# Appendix: The L-tensor transformation of anharmonic force constants

## A.1 Premises

Consider an isolated nonlinear molecule of $N$ nuclei with masses $m_a$, and let the column $x$ hold their $3N$ Cartesian displacements from equilibrium. Three premises are made.

1. The nuclei move on a Born–Oppenheimer potential $V$ that is independent of their masses, unchanged by translations and rotations, and smooth near a minimum, where $V=0$.
2. There are $n=3N-6$ internal coordinates $S_i$. They are smooth, mass-independent functions of the nuclear positions, unchanged by translations and rotations, and zero at equilibrium. The Wilson matrix $B=\partial S/\partial x$ at equilibrium has rank $n$, so the $S_i$ fix the shape of the molecule near equilibrium.
3. The matrix $F=(f_{ij})$ of second derivatives of $V$ with respect to the $S_i$ is positive definite.

Repeated indices $i,j,k,l$ label internal coordinates and are summed without restriction. The indices $r,s,t,u$ label normal modes and are summed where a sum is written. The force constants are derivatives at equilibrium, symmetric in their indices:

$$V=\tfrac12 f_{ij}S_iS_j+\tfrac16 f_{ijk}S_iS_jS_k+\tfrac1{24}f_{ijkl}S_iS_jS_kS_l+\dots\tag{A1}$$

The linear term is absent because equilibrium is a minimum.

## A.2 Normal coordinates

Let $M$ be the diagonal $3N\times3N$ mass matrix. Since $B$ has full rank, $G=BM^{-1}B^T$ is positive definite. Hence $F^{1/2}GF^{1/2}=U\Lambda U^T$, with $U$ orthogonal and $\Lambda$ diagonal with positive entries $\omega_r^2$. The matrix $L=F^{-1/2}U\Lambda^{1/2}$ then satisfies

$$LL^T=G,\qquad L^TFL=\Lambda.\tag{A2}$$

Define the normal coordinates $Q_r$, at finite as well as infinitesimal amplitude, by the linear relation

$$x=AQ,\qquad A=M^{-1}B^TG^{-1}L.\tag{A3}$$

Three properties justify the name. First, an infinitesimal translation or rotation $z$ leaves the $S_i$ unchanged, so $Bz=0$ and $z^TMx=0$; these are the Eckart conditions. Second, $A^TMA=L^TG^{-1}L=1$, so the kinetic energy in a nonrotating frame is $\frac12\sum_r\dot Q_r^2$. Third, $BA=L$, so $S=LQ$ to first order and $V=\frac12\sum_r\omega_r^2Q_r^2$ to second order.

Beyond first order the $S_i$ are nonlinear functions of $x$, and therefore of $Q$. Their derivatives at $Q=0$ define the L tensors, which are symmetric in their lower indices:

$$S_i=\sum_rL^i_rQ_r+\tfrac12\sum_{rs}L^i_{rs}Q_rQ_s+\tfrac16\sum_{rst}L^i_{rst}Q_rQ_sQ_t+\dots\tag{A4}$$

Here $L^i_r$ is an element of the matrix $L$. The constants sought are the derivatives $\Phi$ in

$$V=\tfrac12\sum_r\omega_r^2Q_r^2+\tfrac16\sum_{rst}\Phi_{rst}Q_rQ_sQ_t+\tfrac1{24}\sum_{rstu}\Phi_{rstu}Q_rQ_sQ_tQ_u+\dots\tag{A5}$$

## A.3 Transformation of the force constants

At a general configuration write $V_i,V_{ij},\dots$ for derivatives of $V$ with respect to the $S_i$, and $S^i_r,S^i_{rs},\dots$ for derivatives of $S_i$ with respect to the $Q_r$. The chain rule gives $\partial_rV=V_iS^i_r$. Each further derivative $\partial_s$ either adds the index $s$ to a factor $S$, or adds an index $j$ to the factor $V$ and supplies a new factor $S^j_s$. Thus

$$\partial_r\partial_sV=V_{ij}S^i_rS^j_s+V_iS^i_{rs},$$

and, with the symmetry of $V_{ij}$,

$$\partial_r\partial_s\partial_tV=V_{ijk}S^i_rS^j_sS^k_t+V_{ij}\left(S^i_{rs}S^j_t+S^i_{rt}S^j_s+S^i_{st}S^j_r\right)+V_iS^i_{rst}.\tag{A6}$$

At equilibrium $V_i=0$, the higher derivatives of $V$ become the $f$, and those of $S_i$ become the L tensors. Therefore

$$\boxed{\Phi_{rst}=f_{ijk}L^i_rL^j_sL^k_t+f_{ij}\left(L^i_{rs}L^j_t+L^i_{rt}L^j_s+L^i_{st}L^j_r\right)}\tag{A7}$$

For the quartic constants, apply $\partial_u$ to (A6) before setting $Q=0$.

- The first term gives one term in $V_{ijkl}$ and three in $V_{ijk}$, in which $u$ is paired with $r$, $s$ or $t$.
- The second gives three more terms in $V_{ijk}$ when $V_{ij}$ is differentiated. Differentiating its bracket gives three products of two second derivatives and three products of a third derivative with a first.
- The last gives $V_{ij}S^i_{rst}S^j_u$, the fourth such product, and $V_iS^i_{rstu}$, which vanishes at equilibrium.

Collecting these terms yields

$$\boxed{\begin{aligned}\Phi_{rstu}={}&f_{ijkl}L^i_rL^j_sL^k_tL^l_u\\&+f_{ijk}\big(L^i_{rs}L^j_tL^k_u+L^i_{rt}L^j_sL^k_u+L^i_{ru}L^j_sL^k_t\\&\qquad+L^i_{st}L^j_rL^k_u+L^i_{su}L^j_rL^k_t+L^i_{tu}L^j_rL^k_s\big)\\&+f_{ij}\big(L^i_{rs}L^j_{tu}+L^i_{rt}L^j_{su}+L^i_{ru}L^j_{st}\big)\\&+f_{ij}\big(L^i_{rst}L^j_u+L^i_{rsu}L^j_t+L^i_{rtu}L^j_s+L^i_{stu}L^j_r\big)\end{aligned}}\tag{A8}$$

Equations (A7) and (A8) are the Hoy–Mills–Strey transformation. The masses enter through the L tensors, so one set of $f$ determines the $\Phi$ of every isotopologue. Because $L$ is invertible, the transformation can also be reversed order by order. Subtracting the $f_{ij}$ terms from $\Phi_{rst}$ and contracting each index with $L^{-1}$ gives $f_{ijk}$, after which (A8) gives $f_{ijkl}$ in the same way.

In the dimensionless coordinates $q_r=Q_r/\ell_r$, with $\ell_r=(\hbar/\omega_r)^{1/2}$, the expansion of $V/hc$ has the form (A5). The coefficient $\omega_r^2$ is replaced by the wavenumber $\tilde\nu_r=\omega_r/2\pi c$, and the $\Phi$ by

$$\phi_{rst}=\frac{\ell_r\ell_s\ell_t}{hc}\Phi_{rst},\qquad\phi_{rstu}=\frac{\ell_r\ell_s\ell_t\ell_u}{hc}\Phi_{rstu}.\tag{A9}$$

## A.4 L tensors of a bond

Let $\mathbf R$ be the vector from atom $a$ to atom $b$, $\rho$ its length, and $d>0$ the equilibrium length. The internal coordinate is $S=\rho-d$, and its upper index is dropped here. If $\mathbf A_{a,s}$ denotes the three entries of column $s$ of $A$ that belong to atom $a$, (A3) gives

$$\mathbf R=\mathbf R_e+\sum_s\mathbf D_sQ_s,\qquad\mathbf D_s=\mathbf A_{b,s}-\mathbf A_{a,s}.$$

The relative displacement vectors $\mathbf D_s$ are constants. Differentiating $\rho^2=\mathbf R\cdot\mathbf R$ three times, with subscripts on $\rho$ denoting derivatives, therefore gives

$$\rho\rho_s=\mathbf R\cdot\mathbf D_s,\qquad\rho\rho_{st}+\rho_s\rho_t=\mathbf D_s\cdot\mathbf D_t,$$

$$\rho\rho_{stu}+\rho_{st}\rho_u+\rho_{su}\rho_t+\rho_{tu}\rho_s=0.$$

At equilibrium, with the unit vector $\mathbf e=\mathbf R/\rho$, these become

$$\boxed{\begin{aligned}L_s&=\mathbf e\cdot\mathbf D_s,\qquad L_{st}=\frac{\mathbf D_s\cdot\mathbf D_t-L_sL_t}{d},\\L_{stu}&=-\frac{L_{st}L_u+L_{su}L_t+L_{tu}L_s}{d}\end{aligned}}\tag{A10}$$

The numerator of $L_{st}$ is the scalar product of the components of $\mathbf D_s$ and $\mathbf D_t$ perpendicular to the bond. Hence $L_{ss}\ge0$: a straight displacement across a bond lengthens it in second order.

## A.5 L tensors of angular coordinates

Angular coordinates are built from unit vectors. Differentiating $\rho\,\mathbf e=\mathbf R$, whose second derivatives vanish, gives at equilibrium

$$\begin{aligned}d\,\mathbf e_s&=\mathbf D_s-L_s\mathbf e,\\d\,\mathbf e_{st}&=-L_{st}\mathbf e-L_s\mathbf e_t-L_t\mathbf e_s,\\d\,\mathbf e_{stu}&=-L_{stu}\mathbf e-L_{st}\mathbf e_u-L_{su}\mathbf e_t-L_{tu}\mathbf e_s-L_s\mathbf e_{tu}-L_t\mathbf e_{su}-L_u\mathbf e_{st},\end{aligned}\tag{A11}$$

where the $L$ are those of the bond.

Take bonds 0, 1, 2 directed away from a common atom. The angle $\theta$ between bonds 0 and 1 has the cosine $\eta=\mathbf e^{(0)}\cdot\mathbf e^{(1)}$. If the three bonds are coplanar at equilibrium, $\tau=\mathbf e^{(0)}\cdot(\mathbf e^{(1)}\times\mathbf e^{(2)})$ vanishes there and is taken as the out-of-plane coordinate. For a list $I$ of mode indices, the product rule gives

$$\eta_I=\sum\mathbf e^{(0)}_J\cdot\mathbf e^{(1)}_K,\qquad L^\tau_I=\sum\mathbf e^{(0)}_J\cdot\left(\mathbf e^{(1)}_K\times\mathbf e^{(2)}_P\right).\tag{A12}$$

Each sum runs over all ways of distributing the entries of $I$, treated as distinct, among the sublists. An empty sublist denotes the undifferentiated vector.

For the bending coordinate $\theta-\theta_e$, successive derivatives of $\eta=\cos\theta$ at equilibrium are, with $\sigma=\sin\theta_e$ and $\kappa=\cos\theta_e$,

$$\eta_s=-\sigma L^\theta_s,\qquad\eta_{st}=-\sigma L^\theta_{st}-\kappa L^\theta_sL^\theta_t,$$

$$\eta_{stu}=-\sigma L^\theta_{stu}-\kappa\left(L^\theta_{st}L^\theta_u+L^\theta_{su}L^\theta_t+L^\theta_{tu}L^\theta_s\right)+\sigma L^\theta_sL^\theta_tL^\theta_u.\tag{A13}$$

Provided $\sigma\ne0$, these equations give $L^\theta_s$, $L^\theta_{st}$ and $L^\theta_{stu}$ in turn. All L tensors of these coordinates thus follow from the equilibrium geometry, the masses and $F$.

## A.6 Illustration: a model of H₂CO

**Model.** The masses are 1.008 amu for H, 12 amu for C and 15.995 amu for O. The geometry and all force constants are assumed, so the results are those of the model. It is planar with $C_{2v}$ symmetry, with a CO length $d_O$ of 1.2 Å, CH lengths $d_H$ of 1.1 Å and OCH angles of 120°. The $Z$ axis points from C to O and $X$ is normal to the plane. Bond 0 is CO, and bonds 1 and 2 are CH, with bond 1 on the side $Y>0$.

The six coordinates are the three stretches, the two OCH bends and $\tau$. The potential is a sum of one term for each. The angular terms are quadratic, with assumed constants $f_\theta$ = 10 eV/rad² and $f_\tau$ = 3 eV. Each stretch has the Morse form $(f/2a^2)(1-e^{-aS})^2$, whose second, third and fourth derivatives at $S=0$ are $f$, $-3af$ and $7a^2f$. The assumed values are $f_{CH}$ = 30 eV/Å², $f_{CO}$ = 80 eV/Å² and $a$ = 2 Å⁻¹.

**Harmonic problem.** The first-order formulas of (A10)–(A13), applied to Cartesian displacements, give the rows of $B$. The $A_1$ coordinates are $(\Delta\rho_1+\Delta\rho_2)/\sqrt2$, $\Delta\rho_0$ and $(\Delta\theta_1+\Delta\theta_2)/\sqrt2$. For them $F=\mathrm{diag}(f_{CH},f_{CO},f_\theta)$ and, with $\mu_a=1/m_a$,

$$G=\begin{pmatrix}\mu_H+2\kappa^2\mu_C&\sqrt2\kappa\mu_C&-2\sigma\kappa\mu_C/d_H\\\sqrt2\kappa\mu_C&\mu_O+\mu_C&-\sqrt2\sigma\mu_C/d_H\\-2\sigma\kappa\mu_C/d_H&-\sqrt2\sigma\mu_C/d_H&(\mu_H+2\sigma^2\mu_C)/d_H^2\end{pmatrix}.$$

The coordinate $\tau$ forms the $B_1$ block by itself, with

$$G_{\tau\tau}=\sigma^2\left[\frac{2\mu_H}{d_H^2}+\frac{4\kappa^2\mu_O}{d_O^2}+4\mu_C\left(\frac1{d_H}-\frac{\kappa}{d_O}\right)^2\right].$$

Call the highest $A_1$ mode 1 and the out-of-plane mode 4. Their wavenumbers are 2928 and 1178 cm⁻¹. The signs are chosen so that positive $Q_1$ stretches the CH bonds and positive $Q_4$ increases $\tau$.

**L tensors.** Lengths are now in Å, angles in radians and $Q$ in amu$^{1/2}$ Å. For bond 1, (A3) gives $\mathbf D_1$ = (0, 0.5720, -0.4389) and $\mathbf D_4$ = (-0.7454, 0, 0). For bond 0 it gives $\mathbf D_1$ = (0, 0, -0.0956) and $\mathbf D_4$ = (-0.1813, 0, 0).

Both modes preserve the mirror plane that exchanges the hydrogen atoms, so the two CH bonds have equal elements, as do the two bends. Reflection in the molecular plane reverses $Q_4$ and $\tau$ and leaves $Q_1$ and the other coordinates unchanged. Elements of in-plane coordinates therefore vanish when the index 4 occurs an odd number of times, and those of $\tau$ vanish when it occurs an even number of times. Equations (A10)–(A13) give the rest:

| Coordinate | $L_1$ | $L_{11}$ | $L_{44}$ | $L_{111}$ | $L_{144}$ |
|---|---|---|---|---|---|
| CH stretch | 0.7148 | 0.0081 | 0.5051 | -0.0157 | -0.3282 |
| CO stretch | -0.0956 | 0 | 0.0274 | 0 | 0.0022 |
| OCH bend | 0.0856 | -0.1112 | -0.5147 | 0.2156 | 0.4106 |

The two zeros arise because $\mathbf D_1$ of the CO bond lies along that bond. The out-of-plane elements are $L^\tau_4$ = 1.3045, $L^\tau_{14}$ = -0.7974, $L^\tau_{114}$ = 1.1079 and $L^\tau_{444}$ = -3.6835.

**Anharmonic constants.** Let $\sum'$ run over the five in-plane coordinates, each with its own L tensors and its own second, third and fourth derivatives $f_2,f_3,f_4$. With the vanishing elements removed, (A7) and (A8) read

$$\begin{aligned}\Phi_{111}&={\sum}'\left[f_3L_1^3+3f_2L_{11}L_1\right],\\\Phi_{144}&={\sum}'f_2L_{44}L_1+2f_\tau L^\tau_{14}L^\tau_4,\\\Phi_{1111}&={\sum}'\left[f_4L_1^4+6f_3L_{11}L_1^2+f_2(3L_{11}^2+4L_{111}L_1)\right],\\\Phi_{1144}&={\sum}'\left[f_3L_{44}L_1^2+f_2(L_{11}L_{44}+2L_{144}L_1)\right]+2f_\tau\left[(L^\tau_{14})^2+L^\tau_{114}L^\tau_4\right],\\\Phi_{4444}&=3{\sum}'f_2L_{44}^2+4f_\tau L^\tau_{444}L^\tau_4.\end{aligned}$$

Scaling by (A9) gives the following constants in cm⁻¹, split by the order of the internal force constant that produces them:

| Constant | From $f_{ij}$ | From $f_{ijk}$ | From $f_{ijkl}$ | Total |
|---|---|---|---|---|
| $\phi_{111}$ | 4.6 | -1306.0 | 0 | -1301.3 |
| $\phi_{144}$ | 354.9 | 0 | 0 | 354.9 |
| $\phi_{1111}$ | -0.5 | -9.5 | 469.2 | 459.2 |
| $\phi_{1144}$ | -34.3 | -247.2 | 0 | -281.5 |
| $\phi_{4444}$ | 28.6 | 0 | 0 | 28.6 |

In this model the term containing $L_{11}$ supplies less than one percent of $\phi_{111}$. By contrast, every term of $\phi_{144}$, $\phi_{1144}$ and $\phi_{4444}$ contains a second- or third-order L tensor, so the linear substitution $S=LQ$ would make all three vanish.

The constants $\phi_{144}$ and $\phi_{1144}$ from (A7) and (A8) describe how stretching the CH bonds changes the out-of-plane curvature, $\partial^2(V/hc)/\partial q_4^2=\tilde\nu_4+\phi_{144}q_1+\tfrac12\phi_{1144}q_1^2+\dots$, which is plotted against $q_1$ with all other normal coordinates zero. The linear substitution would leave it fixed at 1178 cm⁻¹, whereas in the full model potential it rises as the bonds lengthen and falls steeply as they shorten. The cubic constant gives the slope at $q_1=0$, and the quartic constant the downward bend.

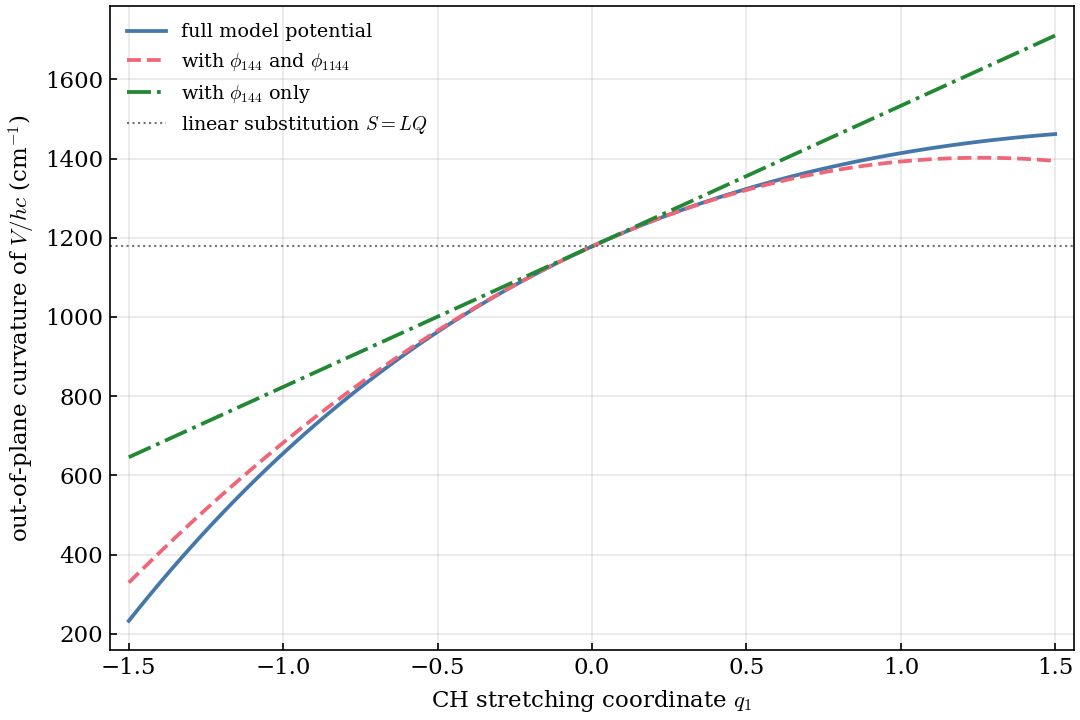

